Question: How do I get the silver diffusivity from dendrite arm spacings in solder joints?

I have four joints of a model Sn–Ag solder. The data are made up for this exercise and rounded as measurements would be:

t_f = 5 s: λ₂ = 28 µm
t_f = 10 s: λ₂ = 34 µm
t_f = 20 s: λ₂ = 44 µm
t_f = 40 s: λ₂ = 56 µm

Here t_f is the local solidification time and λ₂ the final secondary arm spacing. Independent standard errors are 3 % in each λ₂ and 5 % in each t_f. The alloy holds C₀ = 2 wt% Ag, with a standard error of 5 % of that value.

I assume a final liquid composition C_m = 3.5 wt%, liquidus slope m = −3 K/wt%, partition coefficient k = 0.02 and Gibbs–Thomson coefficient Γ = 100 K nm, the last with an assumed standard error of 10 %. What is D in the liquid, and how well is it known?

Answer:

Model the coarsening, extract its rate constant M, then solve for D.

1. The model

Take two neighbouring cylindrical arms a distance d apart, at the same temperature. The thick one keeps radius R, the thin one has radius r. Local equilibrium, T = T_m + mC − Γ/radius with m < 0, gives

C_R − C_r = (Γ/|m|)(1/r − 1/R).

Solute therefore flows to the thin arm and dissolves it. Assume equal densities, no diffusion in the solid, a linear concentration profile across d, and a common liquid composition C_l in the solute balance:

(1−k) C_l (−dr/dt) = D (C_R − C_r)/d.

Let C_l rise linearly in time from C₀ to C_m. Let r shrink from R/2 to zero during t_f. Integration gives

d R² (ln 2 − 1/2) = M t_f,
M = ΓD ln(C_m/C₀) / [m(1−k)(C₀−C_m)].

Both m and C₀−C_m are negative, so M > 0. With R = d/2, and λ₂ = 2d once the thin arm has gone,

λ₂ = A (M t_f)^(1/3), A = [32/(ln 2 − 1/2)]^(1/3) = 5.49.

2. Check the exponent

A least-squares line through ln λ₂ against ln t_f has slope 0.337 ± 0.022. The value 1/3 lies within one standard error, so I fix it.

3. Infer M and D

Each joint gives M_i = (λ₂/A)³/t_f. Averaging ln M_i gives

M = 25.6 µm³/s.

Fixing the exponent at 1/3 makes λ₂³ proportional to t_f, with slope A³M. The plot shows λ₂³ for the four joints and the model line for M = 25.6 µm³/s. The points lie close to this line through the origin, on both sides of it.

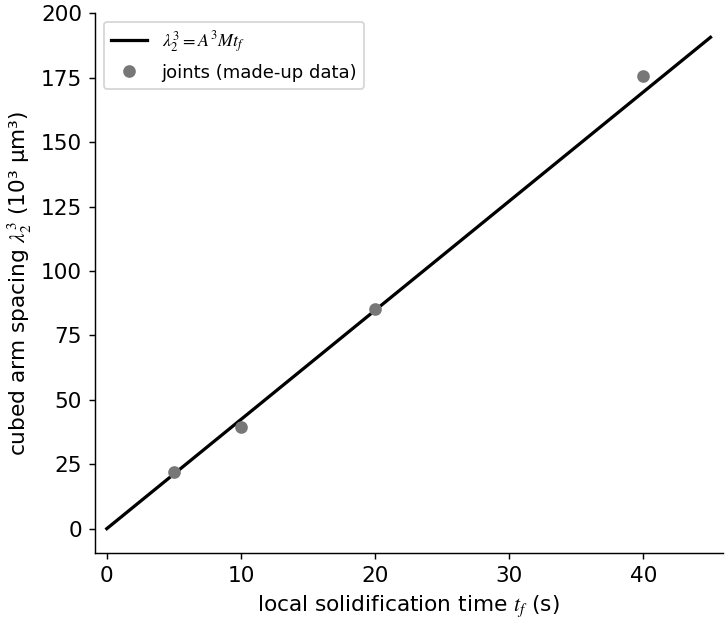

Solving the definition of M for D:

D = M m(1−k)(C₀−C_m) / [Γ ln(C_m/C₀)] = 2.0 × 10⁻⁹ m²/s.

4. Carry the errors through

To first order, δ ln M_i = 3 δ ln λ₂ − δ ln t_f. For four independent joints,

σ(ln M) = √[(9σ_λ² + σ_t²)/4] = 5.1 %,

where σ_λ and σ_t are relative errors. For D, add the errors of Γ and C₀:

δ ln D = δ ln M − δ ln Γ + q δ ln C₀,
q = 1/ln(C_m/C₀) − C₀/(C_m−C₀) = 0.45.

Adding independent terms in quadrature gives σ(ln D) = 11 %, with m, k and C_m held fixed. Hence

D = (2.0 ± 0.2) × 10⁻⁹ m²/s.

This is the model's diffusivity, since it rests on the assumed parameters. The largest contribution to its error comes from Γ. More joints would shrink σ(ln M) but leave that term unchanged: the spacings fix the product ΓD, so separating D needs an independent Γ. Likewise, a length-scale error ε common to all micrographs shifts ln D by 3ε, however many joints you average.